\section*{Intrinsic base resistance of a stripe emitter: response to changes}

\subsection*{1. Setting and conventions}

The device is one finger of a GaAs power HBT, treated as a model npn transistor. The emitter stripe has width $W=$ 2 µm and length $L=$ 20 µm. The base layer beneath it has sheet resistance $R_s=$ 250 $\Omega$ per square. In the reference state a base contact runs along each long edge, and both contacts are tied to one terminal.

Premises:
\begin{itemize}
\item Steady state; the emitter is an equipotential; $R_s$ is uniform.
\item Each long edge of the stripe is an equipotential, so the base potential depends on $x$ alone, with $0\le x\le W$ across the stripe.
\item Injection is uniform: the base current $I_B$ is absorbed at the constant density $I_B/(WL)$. Change F replaces this premise.
\item The contacts and the access regions outside the stripe have zero resistance. Change D replaces this premise.
\end{itemize}

Lateral current $I(x)$ counts positive towards $+x$. The intrinsic base resistance is defined by power: $R=P/I_B^2$, where $P$ is the heat released in the base layer under the emitter.

\subsection*{2. The result}

Let the contact at $x=0$ supply the fraction $f$ of $I_B$, and the contact at $x=W$ the rest. Uniform absorption makes the lateral current fall linearly:
\begin{equation}
I(x)=I_B\left(f-\frac{x}{W}\right).
\end{equation}
A slice $dx$ has resistance $R_s\,dx/L$. With $u=x/W$ and the abbreviation $R_0=R_sW/L$,
\begin{equation}
R=R_0\int_0^1 (f-u)^2\,du
 =R_0\left[\frac{1}{12}+\left(f-\frac12\right)^2\right].
\end{equation}
The first term is the cost of distributing the current over the stripe. The second is the cost of a net lateral current, whose average over the width is $(f-\tfrac12)I_B$.

One contact means $f=1$. Two contacts at equal potential require zero net voltage between the edges, so $\int_0^1(f-u)\,du=0$ and $f=\tfrac12$. Hence
\begin{equation}
R_{\text{one}}=\frac{R_sW}{3L},\qquad
R_{\text{two}}=\frac{R_sW}{12L}.
\end{equation}
Here $R_0=$ 25 $\Omega$, and the reference value is $R_{\text{two}}=$ 2.08 $\Omega$.

\subsection*{3. Question}

Starting each time from the two-contact reference, predict the sign and size of the change in $R$ when:
\begin{itemize}
\item[A.] the width is halved, with $L$ and $I_B$ fixed;
\item[B.] the stripe is replaced by two parallel stripes of width $W/2$ and length $L$, each with two contacts, with total emitter area and total $I_B$ fixed;
\item[C.] the contact at $x=W$ is disconnected;
\item[D.] a resistance $r=$ 10 $\Omega$ is put in series with the contact at $x=W$;
\item[E.] the neutral base is thinned to $4/5$ of its thickness, with hole density and mobility fixed;
\item[F.] the base current is raised tenfold from an assumed 0.1 mA, and the absorbed density follows the local junction voltage exponentially.
\end{itemize}

\subsection*{4. Signs by reasoning}

\textbf{A: down.} The current entering at each edge is unchanged, but it travels half as far. The profile is compressed, not lowered, so the heat falls in proportion to the path.

\textbf{B: down, and further than in A.} Each narrow stripe has the shorter path of A and also carries half the total current. Two equal resistances in parallel bring a second factor of one half.

\textbf{C: up.} The remaining contact must supply all of $I_B$, twice its former share, and the current must reach across the full width, twice the former distance. Doubled current gives four times the heat per unit length; doubled distance makes this eight times the heat of one former half. There were two such halves, so the total rises fourfold.

\textbf{D: up, but weakly for small $r$.} The series resistance pushes current to the other contact. By Eq.~(2), the equal split is the minimum of $R$ with respect to $f$, so a small imbalance has no first-order effect.

\textbf{E: up.} The same current flows through a thinner conductor. The split and the profile do not depend on $R_s$, so $R$ follows the sheet resistance in proportion.

\textbf{F: down.} With uniform injection the current cancels from $P/I_B^2$ and nothing changes. With exponential injection, the lateral drop lowers the junction voltage at the midline. Absorption shifts towards the contacts, less current makes the inner part of the journey, and $R$ falls below its uniform-injection value.

\subsection*{5. Sizes by calculation}

\textbf{A.} Equation (3) with $W/2$ gives
\begin{equation}
R_A=\frac{R_s(W/2)}{12L}=\frac12R_{\text{two}},
\end{equation}
which is 1.04 $\Omega$. The condition on the current matters for the heat: at fixed $I_B$ it halves. At fixed absorbed density, $I_B$ would also halve and the heat would fall to one eighth.

\textbf{B.} Each stripe carries $I_B/2$. The total heat is
\begin{equation}
P=2\left(\frac{I_B}{2}\right)^2\frac{R_s(W/2)}{12L}
 =I_B^2\,\frac{R_sW}{48L},
\end{equation}
so $R_B=R_{\text{two}}/4$, or 0.521 $\Omega$. A single stripe of width $W/2$ and length $2L$ gives the same value. At fixed area and fixed contact arrangement, $R$ is proportional to $W^2$, because $L$ is proportional to $1/W$.

\textbf{C.} Equation (2) with $f=1$ gives $R_C=R_0/3=4R_{\text{two}}$, or 8.33 $\Omega$. Of this, $R_0/12$ is the former distribution cost and $R_0/4$ is the cost of the net lateral current.

\textbf{D.} The terminal fixes the potential at $x=0$. The potential at $x=W$ lies lower by $r(1-f)I_B$. Integrating the lateral drop across the stripe gives the same difference:
\begin{equation}
r(1-f)=R_0\left(f-\frac12\right)
\quad\Rightarrow\quad
f-\frac12=\frac{r}{2(r+R_0)}.
\end{equation}
The share of the direct contact becomes $f=$ 0.643. Insertion in Eq.~(2) gives
\begin{equation}
\frac{R_D}{R_{\text{two}}}=1+3\left(\frac{r}{r+R_0}\right)^2 .
\end{equation}
The intrinsic resistance rises to 2.59 $\Omega$, a factor of 1.24. The limits agree with the reference at $r=0$ and with change C for $r\to\infty$. The intrinsic resistance doubles at $r=R_0/(\sqrt3-1)$, which is 34.2 $\Omega$.

The heat in $r$ itself lies outside the intrinsic part. Adding its contribution $r(1-f)^2$ gives the power-equivalent resistance of the whole network:
\begin{equation}
R_D+r(1-f)^2=\frac{R_0}{12}+\frac14\,\frac{rR_0}{r+R_0}.
\end{equation}
This is 3.87 $\Omega$. For small $r$ the total rises by $r/4$, in first order, while the intrinsic part rises in second order. The first-order heat therefore appears in the added resistor.

The resistance $P/I_B^2$, with $P$ taken either in the base layer under the emitter or in the whole network, is plotted against $r$ at fixed $R_0=$ 25 $\Omega$. The intrinsic curve leaves $R_{\text{two}}$ with zero slope, whereas the curve for the whole network rises linearly from the start. Both then bend towards the one-contact value $R_{\text{one}}$.

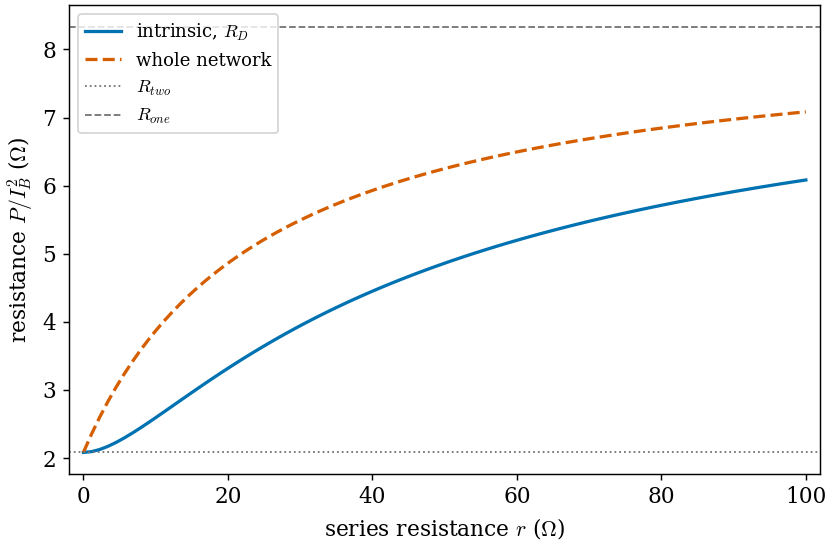

\textbf{E.} For hole density $p$, mobility $\mu$ and neutral thickness $t$, the sheet resistance is $R_s=1/(q p\mu t)$, where $q$ is the elementary charge. Thinning to $4t/5$ multiplies it by $5/4$. Hence $R_E=\tfrac54R_{\text{two}}$, or 2.60 $\Omega$.

\textbf{F.} Let $\xi$ be the distance from the midline divided by $W/2$, and let $v(\xi)$ be the base potential relative to the midline, divided by $V_T=k_BT/q$. At $T=$ 300 K, $V_T=$ 25.9 mV. The model takes the absorbed density proportional to $e^v$. The current flowing inward at $\xi$ is
\begin{equation}
i(\xi)=\frac{2V_T}{R_0}\,\frac{dv}{d\xi}.
\end{equation}
It supplies all absorption between the midline and $\xi$, so $di/d\xi$ is proportional to $e^v$. Writing the constant as $2z^2$,
\begin{equation}
\frac{d^2v}{d\xi^2}=2z^2e^v,\qquad v(0)=v'(0)=0,
\qquad v=-2\ln\cos(z\xi),
\end{equation}
with $0<z<\pi/2$. Each contact supplies $I_B/2$, which fixes $z$:
\begin{equation}
z\tan z=\frac{I_BR_0}{8V_T}.
\end{equation}
The inward current is $i=(I_B/2)\tan(z\xi)/\tan z$. Since the tangent is convex on this interval and vanishes at zero, $\tan(z\xi)\le\xi\tan z$. The current thus nowhere exceeds its uniform-injection value $\xi I_B/2$, which proves the predicted sign. Summing the heat of both halves gives
\begin{equation}
R_F=\frac{R_0}{4}\int_0^1\frac{\tan^2(z\xi)}{\tan^2z}\,d\xi
 =\frac{R_0}{4}\,\frac{\tan z-z}{z\tan^2z},
\end{equation}
which tends to $R_0/12$ as $z\to0$.

At the initial current, $R$ lies 0.32 \% below the uniform-injection value. After the tenfold increase it lies 3.1 \% below, at 2.02 $\Omega$. The density at the midline is then $\cos^2z=$ 0.888 of that at the edge. These two figures belong to the model with the assumed current.

\subsection*{6. Summary}

Ratios are taken to the uniform-injection reference $R_{\text{two}}$.

\begin{center}
\begin{tabular}{llll}
Change & Sign & $R$ ($\Omega$) & Ratio\\ \hline
A: half width, same length & down & 1.04 & $1/2$\\
B: two half-width stripes & down & 0.521 & $1/4$\\
C: one contact disconnected & up & 8.33 & $4$\\
D: series resistance at one contact & up & 2.59 & 1.24\\
E: thinner base & up & 2.60 & $5/4$\\
F: tenfold current, exponential injection & down & 2.02 & 0.969
\end{tabular}
\end{center}

Changes B and C are linked by symmetry. In the two-contact reference no lateral current crosses the midline, so the stripe can be cut there without altering the flow. Each half is a one-contact stripe of width $W/2$ with resistance $R_s(W/2)/(3L)=R_0/6$. The two halves in parallel give $R_0/12$, the reference value. The factor of 4 between one contact and two is therefore the same factor of 4 that separates one stripe from two half-width stripes at fixed area.